\section*{Canting by biquadratic coupling: the assumption of isotropic layers}

\subsection*{Premises and result}

Two identical ferromagnetic layers, each of thickness $t$, are separated by a nonmagnetic spacer. Each is uniformly magnetised in the film plane, at an angle $\phi_1$ or $\phi_2$ to a fixed axis. The films are laterally infinite, so they produce no stray field. The applied field is zero and thermal fluctuations are left out: the ground state is the global minimum of the energy per area.

Put $\theta=\phi_1-\phi_2$ and $c=\cos\theta$, and label the layers so that $0\le\theta\le\pi$. The coupling energy per area is
\begin{equation}
E_0=J_1c+J_2c^2=J_2\left(c+\frac{J_1}{2J_2}\right)^2-\frac{J_1^2}{4J_2},\qquad J_2>0 .
\label{eq:E0}
\end{equation}
In this convention $J_1>0$ favours antiparallel alignment. If $2J_2>|J_1|$, the vertex of the parabola lies inside $-1<c<1$ and the ground state is canted:
\begin{equation}
c_0=\cos\theta_0=-\frac{J_1}{2J_2}.
\label{eq:c0}
\end{equation}
Otherwise the minimum is at an end of the interval and the state is collinear: antiparallel for $J_1>0$, parallel for $J_1<0$.

\subsection*{Where the assumption enters}

Equation~\eqref{eq:E0} was taken as the whole angle-dependent energy. This assumes that the layers have no anisotropy in the plane. The assumption acts twice. It makes a common rotation of both magnetisations free, so that two angles reduce to one. It also leaves a single parabola in $c$, whose vertex moves continuously to $c=\pm1$ as $|J_1|$ grows.

Drop it and keep the other premises. Let both layers be cubic crystals with (001) surfaces and parallel crystal axes, and measure $\phi_1$, $\phi_2$ from [100]. Take the anisotropy energy per volume as $K(m_x^2m_y^2+m_y^2m_z^2+m_z^2m_x^2)$, with $\mathbf m$ the unit magnetisation and $K>0$. In the plane this is
\begin{equation}
K\cos^2\phi\,\sin^2\phi=\frac K8\,(1-\cos4\phi).
\end{equation}
The easy axes are [100] and [010]. A negative $K$ gives the same form with $|K|$, up to a constant, after a shift of $\phi$ by $\pi/4$.

Introduce the direction $\psi$ of the bisector, $\phi_{1,2}=\psi\pm\theta/2$, and use $\cos4\phi_1+\cos4\phi_2=2\cos4\psi\cos2\theta$. The energy per area becomes
\begin{equation}
E=J_1c+J_2c^2+\frac{\kappa}{2}\,(1-\cos4\psi\,\cos2\theta),\qquad \kappa=\frac{Kt}{2}.
\label{eq:E}
\end{equation}

\subsection*{Two branches}

At fixed $\theta$, Eq.~\eqref{eq:E} is linear in $\cos4\psi$, so its minimum is reached at $\cos4\psi=\pm1$. Call the choice $-1$ branch A (bisector on a hard axis) and the choice $+1$ branch B (bisector on an easy axis).

All terms but $J_1c$ are even in $c$, so at the minimum $c$ has the sign of $-J_1$. Write $j=|J_1|$ and $x=|c|$. With $\cos2\theta=2x^2-1$,
\begin{align}
E_A&=-jx+(J_2+\kappa)\,x^2,\\
E_B&=-jx+(J_2-\kappa)\,x^2+\kappa .
\end{align}
The single parabola has become two. The ground state is the lower of their minima on $0\le x\le1$:
\begin{align}
x_A&=\frac{j}{2(J_2+\kappa)}, & E_A^{\min}&=-\frac{j^2}{4(J_2+\kappa)}, & &j<2(J_2+\kappa),\label{eq:A}\\
x_B&=\frac{j}{2(J_2-\kappa)}, & E_B^{\min}&=\kappa-\frac{j^2}{4(J_2-\kappa)}, & &j<2(J_2-\kappa).\label{eq:B}
\end{align}
Outside its stated range each branch has its minimum at $x=1$, with energy $J_2+\kappa-j$ for A and $J_2-j$ for B. The collinear ground state therefore belongs to B and lies along an easy axis.

\subsection*{Which branch is lower}

Let $D=E_A^{\min}-E_B^{\min}$. Each minimum energy has slope $-x$ as a function of $j$, so $dD/dj=x_B-x_A$, which is positive for $0<j<2(J_2+\kappa)$. Also $D<0$ at $j=0$, and $D=\kappa$ for $j\ge2(J_2+\kappa)$. Hence the branches cross once: A is the ground state below the crossing, B above it.

\emph{Weak anisotropy.} While both branches are canted,
\begin{equation}
D=\kappa\left[\frac{j^2}{2(J_2^2-\kappa^2)}-1\right],
\end{equation}
which vanishes at
\begin{equation}
j_*=\sqrt{2(J_2^2-\kappa^2)} .
\label{eq:jstar}
\end{equation}
There $x$ jumps between the values
\begin{equation}
x_A^*=\sqrt{\frac{J_2-\kappa}{2(J_2+\kappa)}},\qquad
x_B^*=\sqrt{\frac{J_2+\kappa}{2(J_2-\kappa)}} .
\label{eq:gap}
\end{equation}
No ground state has $x$ between them. This case requires $x_B^*<1$, that is $\kappa<J_2/3$. Above $j_*$, $x_B$ rises continuously and reaches 1 at $j=2(J_2-\kappa)$.

\emph{Strong anisotropy.} For $\kappa\ge J_2/3$, branch A meets B where B is already collinear:
\begin{equation}
-\frac{j^2}{4(J_2+\kappa)}=J_2-j .
\end{equation}
The root inside the range of Eq.~\eqref{eq:A} is $j=2(J_2+\kappa)-2\sqrt{\kappa(J_2+\kappa)}$.

Together, the condition for canting becomes $|J_1|<j_c$, with
\begin{equation}
j_c=
\begin{cases}
2(J_2-\kappa), & \kappa\le J_2/3,\\[1ex]
\dfrac{2J_2}{1+\sqrt{\kappa/(J_2+\kappa)}}, & \kappa\ge J_2/3 .
\end{cases}
\label{eq:jc}
\end{equation}
Both forms give $4J_2/3$ at $\kappa=J_2/3$. The threshold falls from $2J_2$ at $\kappa=0$ towards $J_2$ as $\kappa\to\infty$. In that limit $x_A\to0$, and the canted state has the two magnetisations on perpendicular easy axes.

\subsection*{The first correction}

The expansion parameter is
\begin{equation}
r=\frac{\kappa}{J_2}=\frac{Kt}{2J_2}.
\end{equation}
By Eq.~\eqref{eq:jstar}, $j_*=\sqrt2\,J_2+O(r^2)$. At fixed $c_0$ and sufficiently small $r$, the ground state is therefore A for $|c_0|<1/\sqrt2$ (upper signs below) and B for $1/\sqrt2<|c_0|<1$ (lower signs). Equations~\eqref{eq:A} and~\eqref{eq:B} give
\begin{equation}
\cos\theta=\frac{c_0}{1\pm r}=c_0\,(1\mp r)+O(r^2).
\label{eq:cos}
\end{equation}
With $\delta c=-\sin\theta_0\,\delta\theta$, the first-order shift of the angle, in radians, is
\begin{equation}
\delta\theta=\pm\,r\cot\theta_0=\pm\frac{Kt}{2J_2}\cot\theta_0 .
\label{eq:first}
\end{equation}

Consequences:
\begin{itemize}
\item The angle moves towards the nearest of $0$, $\pi/2$ and $\pi$, the angles at which both layers can lie on easy axes. For $J_1=0$ it stays at $\pi/2$.
\item The first-order shift of the cosine, $\mp rc_0$, is $1\pm r$ times the full shift in Eq.~\eqref{eq:cos}. It is too large by the fraction $r$ on A and too small by that fraction on B.
\item At $\theta_0=\pi/4$ and $3\pi/4$ the two branches shift in opposite directions by $r$. The band of excluded angles, Eq.~\eqref{eq:gap}, thus has width $2r$ to first order.
\item For $r\le1/3$ the threshold is $j_c=2J_2(1-r)$, lower than the isotropic one by the fraction $r$.
\end{itemize}

\subsection*{Size in a model Fe/Al/Fe trilayer}

Represent the epitaxial Fe films by two cubic (001) layers of thickness $t=2$~nm. The Al spacer enters through $J_1$ and $J_2$. Assume $K=50$~kJ/m$^3$, $J_2=0.5$~mJ/m$^2$ and four values of $J_1$. These assumed values are $0.3$, $0.6$, $0.8$ and $0.95$~mJ/m$^2$. The results rest on these assumed parameters and are those of the model.

Then $\kappa=0.050$~mJ/m$^2$ and $r=0.10$, a case of weak anisotropy. The branches cross at $j_*=0.704$~mJ/m$^2$. Canting ends at $j_c=0.900$~mJ/m$^2$ instead of $2J_2=1$~mJ/m$^2$.

The table gives $\theta_0$ from Eq.~\eqref{eq:c0}, the first-order shift from Eq.~\eqref{eq:first}, and the ground-state angle $\theta$ of Eq.~\eqref{eq:E}. Angles are in degrees.

\begin{center}
\begin{tabular}{cccccc}
\hline
$J_1$ (mJ/m$^2$) & state & $\theta_0$ & $\delta\theta$, first order & $\theta-\theta_0$ & $\theta$\\
\hline
$0.3$ & A & $107.5$ & $-1.8$ & $-1.6$ & $105.8$\\
$0.6$ & A & $126.9$ & $-4.3$ & $-3.8$ & $123.1$\\
$0.8$ & B, canted & $143.1$ & $7.6$ & $9.6$ & $152.7$\\
$0.95$ & B, collinear & $161.8$ & -- & $18.2$ & $180.0$\\
\hline
\end{tabular}
\end{center}

In the last row $j_c<J_1<2J_2$: the isotropic result predicts canting, but the ground state is antiparallel and Eq.~\eqref{eq:first} does not apply. For $J_1>0$, ground-state angles between $129.8^\circ$ and $141.4^\circ$ are excluded. This band is $11.7^\circ$ wide, against $11.5^\circ$ to first order.

At fixed $K$ and $J_2$, $r$ grows in proportion to $t$. The canted part of branch B ceases to be a ground state at $t=\frac{2}{3}\,J_2/K=6.67$~nm. For $t=10$~nm, $r=0.50$, and the second form in Eq.~\eqref{eq:jc} gives $j_c=0.634$~mJ/m$^2$. With these thicker layers, $J_1=0.6$~mJ/m$^2$ gives $\theta=113.6^\circ$ instead of the isotropic $126.9^\circ$, and $J_1=0.8$~mJ/m$^2$ gives an antiparallel ground state.

The ground-state angle $\theta$ is plotted against $J_1$ for both thicknesses, at $K=50$~kJ/m$^3$ and $J_2=0.5$~mJ/m$^2$, together with the isotropic result, which rises continuously to antiparallel alignment at $J_1=2J_2$. For $t=2$~nm the angle stays below the isotropic curve on branch A, jumps across it to branch B at $j_*$, and reaches the antiparallel state at $j_c=0.900$~mJ/m$^2$. For $t=10$~nm it jumps from branch A directly to the antiparallel state at $J_1=0.634$~mJ/m$^2$.

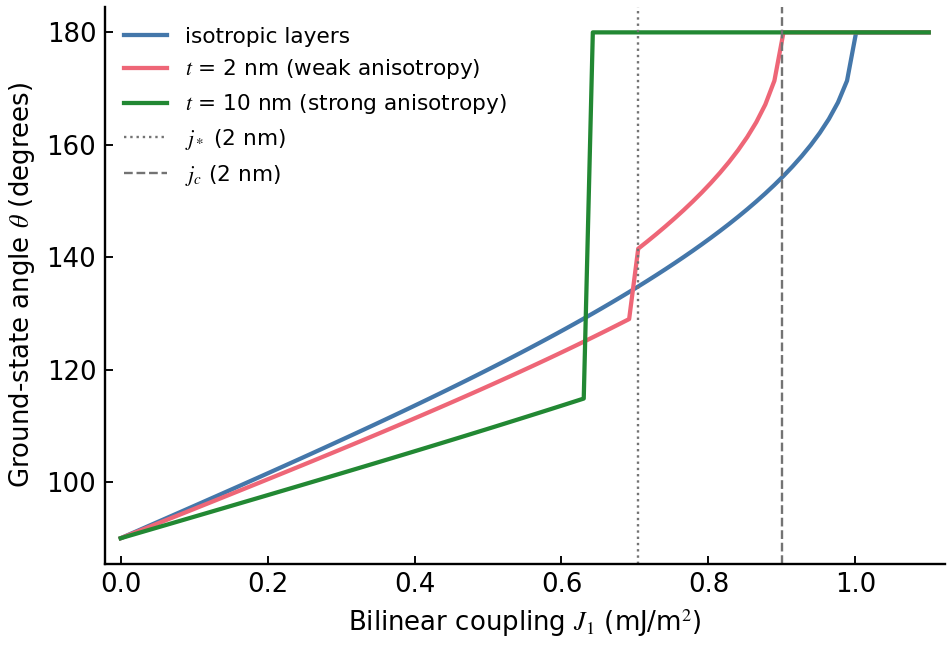

